\section*{Harris--Lange sum rules and spectral weight transfer}

At strong coupling the one-electron spectrum of the hole-doped Hubbard model has three main parts: electron removal, low-energy electron addition, and addition into the upper Hubbard band. This page derives the integrated weight of each part through first order in $t/U$ and evaluates the result for a chain.

\subsection*{Model and premises}

The Hamiltonian on a lattice of $L$ sites is
\begin{equation}
H=T+UD,\qquad T=-\sum_{i,j,\sigma}t_{ij}\,c^\dagger_{i\sigma}c_{j\sigma},\qquad D=\sum_i n_{i\uparrow}n_{i\downarrow},
\end{equation}
where $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$, the sum over $i,j$ runs over ordered pairs, and $D$ counts doubly occupied sites. We write $\bar\sigma$ for the spin opposite to $\sigma$ and set $\hbar=1$. The premises are as follows.
\begin{enumerate}
\item The hopping amplitudes are real and symmetric, with $t_{ii}=0$. The largest $|t_{ij}|$ is called $t$, and $U>0$.
\item There are $N=(1-x)L$ electrons, with hole doping $0\le x<1$. The system is in a normalised ground state $|\Psi\rangle$ of energy $E_\Psi$. If the ground state is degenerate, any one of them may be taken.
\item We expand in $\lambda=t/U$ at fixed $L$ and fixed ratios $t_{ij}/t$, and the symbol $O(\lambda^n)$ refers to this limit. For an infinite lattice, $L\to\infty$ is taken in each coefficient of the expansion.
\item All weights are per site and summed over spin.
\end{enumerate}

\subsection*{Step 1: define the weights}

The local spectral function is $A(\omega)=A^-(\omega)+A^+(\omega)$, with removal and addition parts
\begin{align}
A^-(\omega)&=\frac1L\sum_{i,\sigma}\sum_f|\langle f|c_{i\sigma}|\Psi\rangle|^2\,\delta(\omega+E_f-E_\Psi),\\
A^+(\omega)&=\frac1L\sum_{i,\sigma}\sum_f|\langle f|c^\dagger_{i\sigma}|\Psi\rangle|^2\,\delta(\omega-E_f+E_\Psi).
\end{align}
Here $|f\rangle$ runs over the eigenstates of $H$, with energies $E_f$. Integrating over $\omega$ and using completeness gives the expectation values of $n_{i\sigma}$ and $1-n_{i\sigma}$. For any $U$, therefore,
\begin{equation}\label{eq:total}
\int A^-\,d\omega=1-x,\qquad \int A^+\,d\omega=1+x .
\end{equation}

The eigenvalues of $UD$ are $mU$ with $m=0,1,2,\dots$ By Weyl's inequality, each eigenvalue of $H$ lies within the operator norm $\|T\|$ of the corresponding eigenvalue of $UD$. For $U>2\|T\|$ the spectrum thus splits into disjoint bands labelled by $m$. Let $Q_m$ project onto band $m$ of $H$, and let $P_m$ project onto the eigenspace $D=m$. Since $N\le L$, states without double occupancy exist, and $|\Psi\rangle$ lies in band $0$.

The weights carried by final states in band $m$ are
\begin{equation}\label{eq:Wdef}
W^-_m=\frac1L\sum_{i,\sigma}\big\|Q_m c_{i\sigma}|\Psi\rangle\big\|^2,\qquad
W^+_m=\frac1L\sum_{i,\sigma}\big\|Q_m c^\dagger_{i\sigma}|\Psi\rangle\big\|^2 .
\end{equation}
We call $W^+_0$ the low-energy addition weight; it lies at $|\omega|\le2\|T\|$. We call $W^+_1$ the upper-band weight; it lies at $|\omega-U|\le2\|T\|$.

\subsection*{Step 2: sort the operators by their effect on $D$}

Split the electron operator according to the occupation of the opposite spin:
\begin{equation}
c_{i\sigma}=h_{i\sigma}+d_{i\sigma},\qquad h_{i\sigma}=c_{i\sigma}(1-n_{i\bar\sigma}),\qquad d_{i\sigma}=c_{i\sigma}n_{i\bar\sigma}.
\end{equation}
The operator $h^\dagger$ turns an empty site into a singly occupied one, and $d^\dagger$ turns a singly occupied site into a doubly occupied one. Each annihilates a site with any other occupation. Hence $[D,h^\dagger_{i\sigma}]=0$ and $[D,d^\dagger_{i\sigma}]=d^\dagger_{i\sigma}$. For the same reason the following products on one site vanish for all spins $\sigma,\tau$, as do their adjoints:
\begin{equation}\label{eq:zero}
h_{i\tau}d^\dagger_{i\sigma}=d^\dagger_{i\sigma}h_{i\tau}=d^\dagger_{i\tau}d^\dagger_{i\sigma}=h^\dagger_{i\tau}h^\dagger_{i\sigma}=0 .
\end{equation}
On different sites all these operators anticommute, because each is odd in the fermion operators.

Inserting the splitting into the hopping term gives $T=T_0+T_{+1}+T_{-1}$, with
\begin{align}
T_0&=-\sum_{i,j,\sigma}t_{ij}\big(h^\dagger_{i\sigma}h_{j\sigma}+d^\dagger_{i\sigma}d_{j\sigma}\big),\\
T_{+1}&=-\sum_{i,j,\sigma}t_{ij}\,d^\dagger_{i\sigma}h_{j\sigma},\qquad
T_{-1}=T_{+1}^\dagger=-\sum_{i,j,\sigma}t_{ij}\,h^\dagger_{i\sigma}d_{j\sigma}.
\end{align}
The index is the change in the number of doubly occupied sites:
\begin{equation}\label{eq:DT}
[D,T_m]=mT_m .
\end{equation}

\subsection*{Step 3: the canonical transformation}

For separated bands and sufficiently small $\lambda$, degenerate perturbation theory in the Schrieffer--Wolff form provides an anti-Hermitian operator $S$, a power series in $\lambda$ that conserves $N$, such that
\begin{equation}\label{eq:SW}
\tilde H=e^{S}He^{-S}\quad\text{commutes with }D,\qquad Q_m=e^{-S}P_me^{S}.
\end{equation}
We choose $S$ to have no matrix elements within an eigenspace of $D$. With $S_1$ its first-order term,
\begin{equation}
\tilde H=UD+T_0+T_{+1}+T_{-1}+U[S_1,D]+O(t\lambda).
\end{equation}
The terms that change $D$ must cancel, so $U[S_1,D]=-T_{+1}-T_{-1}$. By \eqref{eq:DT}, $[T_{\pm1},D]=\mp T_{\pm1}$, and the solution is
\begin{equation}\label{eq:S}
S_1=\frac{T_{+1}-T_{-1}}{U},\qquad \tilde H=UD+T_0+O(t\lambda).
\end{equation}

Define the projected state $|\psi\rangle=e^{S}|\Psi\rangle$. It is a normalised ground state of $\tilde H$, and by \eqref{eq:SW} it obeys $P_0|\psi\rangle=|\psi\rangle$. It contains no doubly occupied site, so
\begin{equation}\label{eq:kill}
d_{i\sigma}|\psi\rangle=0,\qquad T_{-1}|\psi\rangle=0 .
\end{equation}
From here on $\langle\cdots\rangle$ denotes the expectation value in $|\psi\rangle$. Its kinetic energy per site is
\begin{equation}\label{eq:Ekin}
E_{\rm kin}=\frac{\langle T_0\rangle}{L}=-\frac1L\sum_{i,j,\sigma}t_{ij}\langle h^\dagger_{i\sigma}h_{j\sigma}\rangle .
\end{equation}

\subsection*{Step 4: transform the electron operator}

A unitary operator preserves norms, so \eqref{eq:Wdef} and \eqref{eq:SW} give
\begin{equation}\label{eq:Wtilde}
W^+_m=\frac1L\sum_{i,\sigma}\big\|P_m\tilde c^\dagger_{i\sigma}|\psi\rangle\big\|^2,\qquad
\tilde c^\dagger_{i\sigma}=e^{S}c^\dagger_{i\sigma}e^{-S}=c^\dagger_{i\sigma}+[S_1,c^\dagger_{i\sigma}]+O(\lambda^2).
\end{equation}
The same formula with $\tilde c_{i\sigma}$ gives $W^-_m$. The commutator contains four terms, two of which vanish:
\begin{equation}
[T_{+1},d^\dagger_{i\sigma}]=0,\qquad [T_{-1},h^\dagger_{i\sigma}]=0 .
\end{equation}
To see this, apply $[XY,Z]=X\{Y,Z\}-\{X,Z\}Y$ to each hopping term. Every anticommutator that arises is zero, on different sites by the fermion algebra and on the same site by \eqref{eq:zero}. What remains is
\begin{equation}\label{eq:ctilde}
\tilde c^\dagger_{i\sigma}=
\underbrace{h^\dagger_{i\sigma}-\frac1U[T_{-1},d^\dagger_{i\sigma}]}_{\text{conserves }D}
+\underbrace{d^\dagger_{i\sigma}+\frac1U[T_{+1},h^\dagger_{i\sigma}]}_{\text{raises }D\text{ by }1}
+O(\lambda^2).
\end{equation}

Through first order, $\tilde c^\dagger$ has no part that raises $D$ by two or more, and its adjoint $\tilde c$ has no part that raises $D$ at all. The amplitudes for addition into bands $m\ge2$ and for removal into bands $m\ge1$ are thus $O(\lambda^2)$, and their weights are $O(\lambda^4)$. Together with \eqref{eq:total} this gives
\begin{equation}\label{eq:rest}
W^-_0=1-x+O(\lambda^4),\qquad W^+_0+W^+_1=1+x+O(\lambda^4).
\end{equation}

Now insert \eqref{eq:ctilde} into \eqref{eq:Wtilde} and expand the squared norms:
\begin{align}
W^+_0&=\frac1L\sum_{i,\sigma}\Big(\langle h_{i\sigma}h^\dagger_{i\sigma}\rangle-\frac2U\,\mathrm{Re}\,\langle h_{i\sigma}[T_{-1},d^\dagger_{i\sigma}]\rangle\Big)+O(\lambda^2),\label{eq:W0}\\
W^+_1&=\frac1L\sum_{i,\sigma}\Big(\langle d_{i\sigma}d^\dagger_{i\sigma}\rangle+\frac2U\,\mathrm{Re}\,\langle d_{i\sigma}[T_{+1},h^\dagger_{i\sigma}]\rangle\Big)+O(\lambda^2).\label{eq:W1}
\end{align}

\subsection*{Step 5: zeroth order}

The product $h_{i\sigma}h^\dagger_{i\sigma}=(1-n_{i\sigma})(1-n_{i\bar\sigma})$ projects onto an empty site, for either value of $\sigma$. The product $d_{i\sigma}d^\dagger_{i\sigma}=(1-n_{i\sigma})n_{i\bar\sigma}$ projects onto a site holding a single electron of spin $\bar\sigma$. Every configuration in $|\psi\rangle$ has $xL$ empty and $(1-x)L$ singly occupied sites, so
\begin{equation}\label{eq:count}
\frac1L\sum_{i,\sigma}\langle h_{i\sigma}h^\dagger_{i\sigma}\rangle=2x,\qquad
\frac1L\sum_{i,\sigma}\langle d_{i\sigma}d^\dagger_{i\sigma}\rangle=1-x .
\end{equation}
At $t/U=0$ the removal, low-energy addition and upper-band weights are therefore $1-x$, $2x$ and $1-x$. Each hole takes one unit from the removal weight and one from the upper band, and supplies two units of low-energy addition weight, one for each spin. Equation \eqref{eq:count} holds for every $N$-electron state with $D=0$, so the dependence of $|\psi\rangle$ on $\lambda$ produces no correction to these terms.

\subsection*{Step 6: first order}

Since $T_{-1}|\psi\rangle=0$, the commutator in \eqref{eq:W0} reduces to $T_{-1}d^\dagger_{i\sigma}$. Writing out $T_{-1}$,
\begin{equation}
h_{i\sigma}T_{-1}d^\dagger_{i\sigma}|\psi\rangle=-\sum_{j,k,\tau}t_{jk}\,h_{i\sigma}h^\dagger_{j\tau}d_{k\tau}d^\dagger_{i\sigma}|\psi\rangle .
\end{equation}
For $k\ne i$, the operator $d_{k\tau}$ anticommutes past $d^\dagger_{i\sigma}$ and annihilates $|\psi\rangle$ by \eqref{eq:kill}. This leaves $k=i$, and then $j\ne i$ because $t_{ii}=0$. Moving $h^\dagger_{j\tau}$ to the left changes the sign:
\begin{equation}\label{eq:mid}
h_{i\sigma}T_{-1}d^\dagger_{i\sigma}|\psi\rangle=\sum_{j,\tau}t_{ji}\,h^\dagger_{j\tau}\,h_{i\sigma}d_{i\tau}d^\dagger_{i\sigma}|\psi\rangle .
\end{equation}

The last three operators act on the same site, whose index we suppress. For $\sigma=\tau$ their product is $h_\tau(1-n_\tau)n_{\bar\tau}=0$, because $h_\tau$ contains the factor $1-n_{\bar\tau}$. For $\sigma=\bar\tau$ we use $(1-n_\tau)c_\tau=c_\tau n_\tau=c_\tau$ and $n_{\bar\tau}c^\dagger_{\bar\tau}=c^\dagger_{\bar\tau}$ to find
\begin{equation}
h_{\bar\tau}d_\tau d^\dagger_{\bar\tau}=c_{\bar\tau}c_\tau c^\dagger_{\bar\tau}=-c_\tau(1-n_{\bar\tau})=-h_\tau .
\end{equation}
Summing \eqref{eq:mid} over $\sigma$ and $i$ therefore gives
\begin{equation}\label{eq:key}
\sum_{i,\sigma}h_{i\sigma}T_{-1}d^\dagger_{i\sigma}|\psi\rangle=-\sum_{i,j,\tau}t_{ji}\,h^\dagger_{j\tau}h_{i\tau}|\psi\rangle=T_0|\psi\rangle .
\end{equation}
By \eqref{eq:Ekin}, the first-order term of \eqref{eq:W0} is $-2E_{\rm kin}/U$. It is the interference of two routes to the same final state: the electron is added to an empty site, or it is added to an occupied site and one of the two electrons there then hops to an empty site.

In \eqref{eq:W1}, the adjoint of \eqref{eq:zero} gives $d_{i\sigma}h^\dagger_{i\sigma}=0$, so
\begin{equation}
\sum_{i,\sigma}\langle d_{i\sigma}[T_{+1},h^\dagger_{i\sigma}]\rangle
=\sum_{i,\sigma}\langle d_{i\sigma}T_{+1}h^\dagger_{i\sigma}\rangle
=\sum_{i,\sigma}\langle h_{i\sigma}T_{-1}d^\dagger_{i\sigma}\rangle^{*}=LE_{\rm kin}.
\end{equation}
The first-order term of the upper-band weight is thus $+2E_{\rm kin}/U$.

\subsection*{Result}

Under the stated premises, the Harris--Lange sum rules are
\begin{equation}\label{eq:result}
\boxed{\begin{aligned}
W^-_0&=1-x+O(\lambda^4),\\
W^+_0&=2x+a+O(\lambda^2),\\
W^+_1&=1-x-a+O(\lambda^2),
\end{aligned}\qquad a=-\frac{2E_{\rm kin}}{U}.}
\end{equation}
The two first-order terms cancel in the sum, as \eqref{eq:rest} requires.

To evaluate $a$ it suffices to solve the problem at infinite $U$. In the sector $D=0$, equation \eqref{eq:S} reads $\tilde H=T_0+V$ with $\|V\|=O(t\lambda)$. The lowest eigenvalues of $\tilde H$ and $T_0$ in this sector differ by at most $\|V\|$, and so do $E_\Psi$ and $\langle T_0\rangle$. Replacing $LE_{\rm kin}$ by the lowest eigenvalue of $T_0$ therefore changes $a$ by $O(\lambda^2)$, which leaves \eqref{eq:result} intact. We make this replacement from now on.

In the occupation basis $T_0$ has no diagonal elements, so its trace in the sector vanishes and its lowest eigenvalue is not positive. Hence $a\ge0$: at first order, hopping moves weight from the upper band to low-energy addition. At $x=0$ there is no empty site to hop to, so $T_0|\psi\rangle=0$ and $a=0$.

\subsection*{The infinite-$U$ chain}

Take an open chain with nearest-neighbour hopping $t>0$. A basis of the sector $D=0$ is
\begin{equation}
c^\dagger_{j_1\sigma_1}c^\dagger_{j_2\sigma_2}\cdots c^\dagger_{j_N\sigma_N}|0\rangle,\qquad j_1<j_2<\dots<j_N,
\end{equation}
where $|0\rangle$ is the vacuum. The operator $T_0$ moves one electron to an empty neighbouring site with amplitude $-t$. Such a move preserves the order of the electrons, so it produces no fermion sign and leaves the sequence $\sigma_1,\dots,\sigma_N$ unchanged. For each spin sequence, $T_0$ is therefore the hopping matrix of $N$ free spinless fermions, and its lowest eigenvalue is the same for all sequences.

The orbitals are proportional to $\sin(k_lj)$, with energies $-2t\cos k_l$, where $k_l=\pi l/(L+1)$ and $l=1,\dots,L$. Filling the lowest $N$ and letting $L\to\infty$ at fixed $x$ gives
\begin{equation}\label{eq:chainE}
E_{\rm kin}=-\frac{2t}{L}\sum_{l=1}^{N}\cos k_l\;\longrightarrow\;-\frac{2t}{\pi}\int_0^{\pi(1-x)}\cos k\,dk=-\frac{2t}{\pi}\sin(\pi x).
\end{equation}
Through first order, \eqref{eq:result} then becomes
\begin{equation}\label{eq:chainW}
a=\frac{4t}{\pi U}\sin(\pi x),\qquad W^+_0=2x+\frac{4t}{\pi U}\sin(\pi x),\qquad
\frac{dW^+_0}{dx}=2+\frac{4t}{U}\cos(\pi x).
\end{equation}
The transferred weight $a$ is largest at $x=1/2$. For $x<1/2$ the low-energy addition weight grows with doping faster than the slope of $2$ obtained by counting empty sites.

\subsection*{Numerical illustration}

Consider a model chain with the assumed parameters $t=0.25$~eV and $U=4$~eV, so that $t/U=0.0625$, at doping $x=0.2$. Equation \eqref{eq:chainE} gives a kinetic energy of −93.5~meV per site, and \eqref{eq:chainW} gives $a=0.0468$. The weights of the model are:

\begin{center}
\begin{tabular}{lcc}
\hline
Weight per site & At $t/U=0$ & Through first order\\
\hline
Removal, $W^-_0$ & 0.800 & 0.800\\
Low-energy addition, $W^+_0$ & 0.400 & 0.447\\
Upper band, $W^+_1$ & 0.800 & 0.753\\
\hline
Sum & 2 & 2\\
\hline
\end{tabular}
\end{center}

At first order, hopping moves 5.85\% of the zeroth-order upper-band weight to low energy. This raises the low-energy addition weight per hole, $W^+_0/x$, from $2$ to 2.23.

The plot below shows the three weights of the chain against doping, through first order at fixed $t/U=0.0625$, together with the straight lines $2x$ and $1-x$ that hold at $t/U=0$. Hopping lifts the low-energy addition weight above $2x$ and lowers the upper-band weight below $1-x$ by the same amount $a$, while the removal weight stays on the line $1-x$. The transfer vanishes at $x=0$ and as $x\to1$, and it reaches its largest value, $4t/(\pi U)=0.0796$, at $x=1/2$.

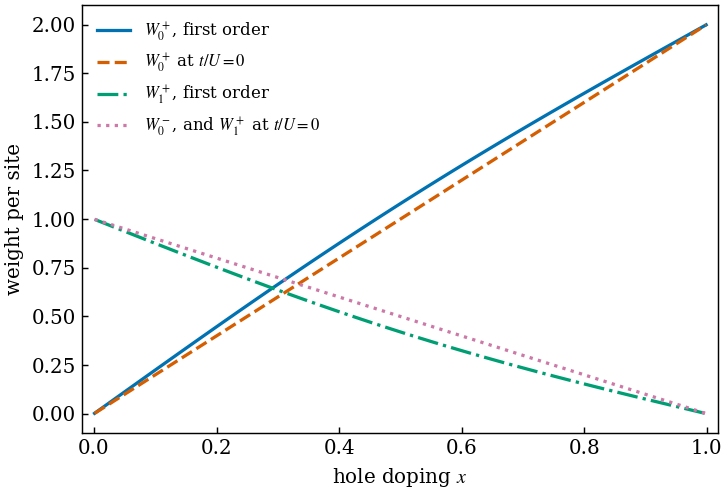

